# Self-stress in a free membrane and the loss of locality in Fick's law

Hydrogen dissolved in a free palladium–platinum membrane expands the host lattice. A concentration profile that is not linear across the thickness therefore creates stress, and this stress changes the chemical potential that drives diffusion. The outcome can be a flux at places where the concentration gradient is zero.

## Conventions and result

The membrane is a plate of thickness $L$, with $z$ running from $-L/2$ (outlet face) to $+L/2$ (inlet face). The following conventions hold throughout.

- $c(z,t)$ is the amount of hydrogen per reference volume of host. The reference state is free of stress and has uniform concentration $c_r$.
- $V$ is the constant partial molar volume of hydrogen. Without stress, a change of concentration produces the strain $V(c-c_r)/3$ along each axis.
- Tensile stress is positive, and $\sigma_{kk}=\sigma_{xx}+\sigma_{yy}+\sigma_{zz}$.
- A positive flux $J$ points towards $+z$, that is, towards the inlet. It is measured relative to the host lattice.
- $Y$ is the biaxial modulus, the ratio of in-plane stress to equal in-plane elastic strains when the faces are free. For an isotropic plate $Y=E/(1-\nu)$, with Young's modulus $E$ and Poisson's ratio $\nu$.

The mean concentration and the slope of the best linear fit are

$$\bar c=\frac1L\int_{-L/2}^{L/2}c\,dz,\qquad k=\frac{12}{L^3}\int_{-L/2}^{L/2}z\,c\,dz .$$

The result consists of a stress, a chemical potential and a flux:

$$\sigma_{xx}=\sigma_{yy}=\sigma=-\frac{V}{3}\,Y\,(c-\bar c-kz),$$

$$\mu=\mu_0(c)+RT\chi\,(c-\bar c-kz),\qquad \chi=\frac{2YV^2}{9RT},$$

$$J=-D\left[(\Phi_0+\chi c)\frac{\partial c}{\partial z}-\chi c\,k\right].$$

Here $\Phi_0=(c/RT)\,d\mu_0/dc$ is the thermodynamic factor without stress, and $D$ is defined by the transport law

$$J=-\frac{Dc}{RT}\frac{\partial\mu}{\partial z}.$$

For an isotropic plate the local addition to the thermodynamic factor is $\chi c=2EV^2c/[9(1-\nu)RT]$. The term with $k$ is nonlocal, because $k$ depends on the whole profile.

## Derivation 1: force and moment balance

**Step 1: chemical potential under stress.** At constant temperature, let $g$ be the free energy per reference volume after subtraction of $\sigma_{ij}\varepsilon_{ij}$. Then $dg=\mu\,dc-\varepsilon_{ij}\,d\sigma_{ij}$, and equality of the mixed derivatives gives

$$\left(\frac{\partial\mu}{\partial\sigma_{ij}}\right)_c=-\left(\frac{\partial\varepsilon_{ij}}{\partial c}\right)_\sigma=-\frac V3\,\delta_{ij}.$$

The last equality uses elastic constants that do not depend on $c$. Integration from zero stress yields

$$\mu=\mu_0(c)-\frac V3\,\sigma_{kk}.$$

**Step 2: allowed strain.** The concentration depends on $z$ alone, and the in-plane directions are equivalent. Compatibility of small strains then requires $d^2\varepsilon/dz^2=0$ for the total in-plane strain, so

$$\varepsilon=a+bz .$$

The constant $a$ describes stretching and $b$ describes bending.

**Step 3: Hooke's law.** The elastic in-plane strain is $e=a+bz-V(c-c_r)/3$. For a cubic crystal with a (001) surface, let $e_z$ be the elastic strain normal to the plate. The free faces and equilibrium give $\sigma_{zz}=0$:

$$0=2C_{12}e+C_{11}e_z,\qquad \sigma=(C_{11}+C_{12})e+C_{12}e_z .$$

Elimination of $e_z$ gives

$$\sigma=Ye,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Insertion of the isotropic elastic constants turns this $Y$ into $E/(1-\nu)$.

**Step 4: free plate.** No external force or moment acts, so

$$\int_{-L/2}^{L/2}\sigma\,dz=0,\qquad \int_{-L/2}^{L/2}z\,\sigma\,dz=0 .$$

Since $\int z\,dz=0$ and $\int z^2dz=L^3/12$ over the thickness, these conditions separate:

$$a=\frac V3(\bar c-c_r),\qquad b=\frac V3\,k .$$

Substitution into $\sigma=Ye$ gives the stated stress. The two balance conditions are also the conditions for a minimum of $\int(c-\alpha-\beta z)^2dz$ with respect to $\alpha$ and $\beta$. Hence $\bar c+kz$ is the best linear fit in the least-squares sense.

**Step 5: flux.** With $\sigma_{kk}=2\sigma$, Step 1 gives

$$\mu=\mu_0(c)+\frac{2YV^2}{9}(c-\bar c-kz).$$

Neither $\bar c$ nor $k$ depends on $z$. Therefore

$$\frac{\partial\mu}{\partial z}=\frac{RT}{c}\,\Phi_0\frac{\partial c}{\partial z}+RT\chi\left(\frac{\partial c}{\partial z}-k\right),$$

and the transport law gives the stated flux.

## Derivation 2: energy of the profile's shape

This route finds the minimum elastic energy of the plate for a given profile and differentiates it with respect to concentration. It uses neither the stress formula for $\mu$ nor the balances of force and moment.

**Step 1: energy density.** For equal elastic in-plane strains $e$ and normal elastic strain $e_z$, the cubic (001) plate has the energy density

$$w=C_{11}\left(e^2+\tfrac12e_z^2\right)+C_{12}\left(e^2+2e\,e_z\right).$$

The faces are free, so $e_z$ takes the value that minimises $w$, namely $e_z=-2C_{12}e/C_{11}$. The minimum is $w=Ye^2$, with the same $Y$ as above.

**Step 2: expansion in shapes.** Put $u=2z/L$ and expand the profile in Legendre polynomials:

$$c=\sum_{n\ge0}\gamma_nP_n(u),\qquad \gamma_n=\frac{2n+1}{L}\int_{-L/2}^{L/2}c\,P_n\,dz .$$

The compatible total strain $a+bz$ contains $P_0$ and $P_1$ alone. The elastic strain is thus

$$e=A_0+A_1P_1-\frac V3\sum_{n\ge2}\gamma_nP_n,$$

where $A_0=a-V(\gamma_0-c_r)/3$ and $A_1=bL/2-V\gamma_1/3$.

**Step 3: relaxation.** The polynomials are orthogonal, with $\int P_n^2\,dz=L/(2n+1)$. The elastic energy per area is

$$W=YL\left[A_0^2+\frac{A_1^2}{3}+\frac{V^2}{9}\sum_{n\ge2}\frac{\gamma_n^2}{2n+1}\right].$$

For $Y>0$ the minimum lies at $A_0=A_1=0$. Stretching removes the energy of the uniform part of the profile, and bending removes that of the linear part. The higher shapes keep theirs.

**Step 4: chemical potential.** A small change $\delta c(z)$ alters the amplitudes by $\delta\gamma_n=\frac{2n+1}{L}\int\delta c\,P_n\,dz$. The minimum energy changes by

$$\delta W=\frac{2YV^2}{9}\int_{-L/2}^{L/2}\delta c\,\sum_{n\ge2}\gamma_nP_n\,dz .$$

The chemical potential is the factor multiplying $\delta c$ in the change of total free energy. The stress-free part contributes $\mu_0(c)$, so

$$\mu=\mu_0(c)+\frac{2YV^2}{9}\left(c-\gamma_0-\gamma_1\frac{2z}{L}\right).$$

From the definition of the amplitudes, $\gamma_0=\bar c$ and $2\gamma_1/L=k$. This is the same chemical potential as in Derivation 1, and the transport law converts it into the same flux.

**Step 5: stress.** If both in-plane strains at one depth change by $\delta e$, the work per volume is $2\sigma\,\delta e$. Equating it to $\delta w=2Ye\,\delta e$ gives $\sigma=Ye$. At the minimum, $e=-V(c-\bar c-kz)/3$, which reproduces the stated stress.

## What each route assumes

Both routes share these premises:

- The strains are small, and the lattice is coherent and remains elastic.
- $V$ and the elastic constants do not depend on concentration, and the expansion is equal along all axes.
- The concentration varies through the thickness alone. The plate is wide, and the region near its edges is excluded.
- Temperature is uniform, and mechanical equilibrium is reached at each instant of the diffusion process.
- The flux is proportional to $c\,\partial\mu/\partial z$.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Mechanical condition | Zero force and zero moment | Minimum elastic energy |
| Source of $\mu$ | Mixed derivatives of a free energy in stress and concentration | Variation of the relaxed energy of the whole plate |
| Condition on the profile | The integrals for $\bar c$ and $k$ exist | $c^2$ is integrable, so that the Legendre expansion holds |
| Role of the free faces | $\sigma_{zz}=0$ | Minimum with respect to $e_z$ |

## Worked example: uphill permeation

Consider a (001) membrane at 298 K with a platinum atomic fraction of 0.2. Its $C_{11}$ and $C_{12}$ are assumed to follow linear interpolation between the elements. The compiled room-temperature values listed by D. N. Blaschke are:

| Metal | $C_{11}$ (GPa) | $C_{12}$ (GPa) |
|---|---|---|
| Pd | 227.1 | 176.04 |
| Pt | 346.7 | 250.7 |

The interpolated constants give $Y=$ 151 GPa. The model further uses an assumed $V$ of 1.7 cm³/mol, an assumed constant $D$ of 10⁻⁷ cm²/s and an ideal dilute solution, for which $\Phi_0=1$.

The membrane has thickness $L=$ 500 nm and a uniform background $c_b=$ 0.005 mol/cm³. Hydrogen from the inlet has raised the concentration in a layer of depth $\delta=$ 100 nm. With $s=L/2-z$ as the distance from the inlet face, the profile at this instant is taken as

$$c=c_b+\Delta\left(1-\frac s\delta\right)^2\ \ (s<\delta),\qquad c=c_b\ \ (s\ge\delta),$$

with $\Delta=$ 0.001 mol/cm³.

**Local term.** At the background concentration $\chi c_b=$ 0.196, so the thermodynamic factor rises from 1 to 1.20.

**Slope of the fit.** With $\lambda=\delta/L$, the integral for $k$ gives

$$k=\frac{12\Delta}{L^3}\left(\frac{L\delta}{6}-\frac{\delta^2}{12}\right)=\frac{\Delta}{L}\,\lambda(2-\lambda).$$

**Stress.** The mean is $\bar c=c_b+\Delta\lambda/3$. The stress formula then gives −0.0646 GPa at the inlet face, 0.00572 GPa at the midplane and −0.00972 GPa at the outlet face. Both faces are in compression and the midplane is in tension. Compression raises the chemical potential of hydrogen, so hydrogen near the outlet is driven inwards.

**Flux beyond the front.** Where $s>\delta$, the concentration gradient is zero and the bending term remains:

$$J=D\chi c_bk=\frac{D\Delta}{L}\,\chi c_b\,\lambda(2-\lambda).$$

Its value is 1.41 × 10⁻⁷ mol/(cm² s), or 0.0706 times $D\Delta/L$. It is positive and therefore points towards the hydrogen-rich inlet. This flux is the same at all depths beyond the front, so it leaves the concentration there unchanged at this instant. If the outlet face passes the flux, hydrogen enters the membrane from the outlet side: the permeation is uphill.

**Effect of the mounting.** Suppose that a frame supplies the moment needed to keep the membrane flat but leaves it free to stretch. Then $b=0$, and force balance gives $\sigma=-(V/3)Y(c-\bar c)$. The local term $\chi c$ remains, while the term with $k$ disappears. Under the same profile, the flux beyond the front is zero. The nonlocal flux in the free membrane is thus a consequence of bending.

The free membrane and the membrane held flat are compared here by their stress $\sigma$ across the thickness, for the same profile with $L=$ 500 nm, $\delta=$ 100 nm and $\Delta=$ 0.001 mol/cm³, and with $Y=$ 151 GPa and $V=$ 1.7 cm³/mol. Between the outlet and the front, the stress is uniform in the flat membrane, whereas in the free one it rises linearly from compression at the outlet to tension at the front. This stress gradient drives hydrogen towards the inlet where the concentration gradient is zero.

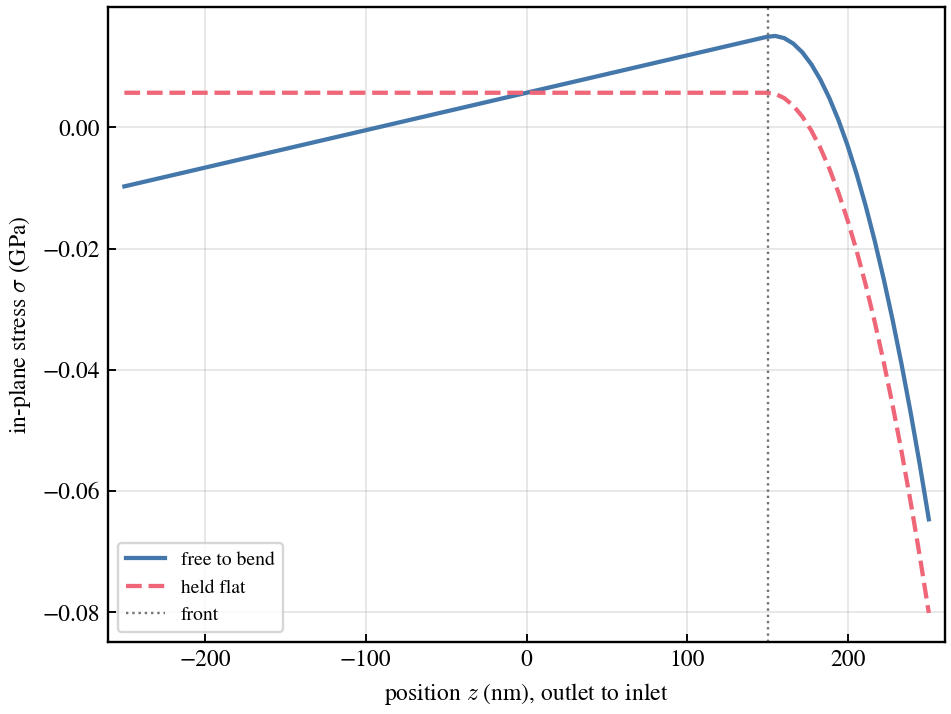

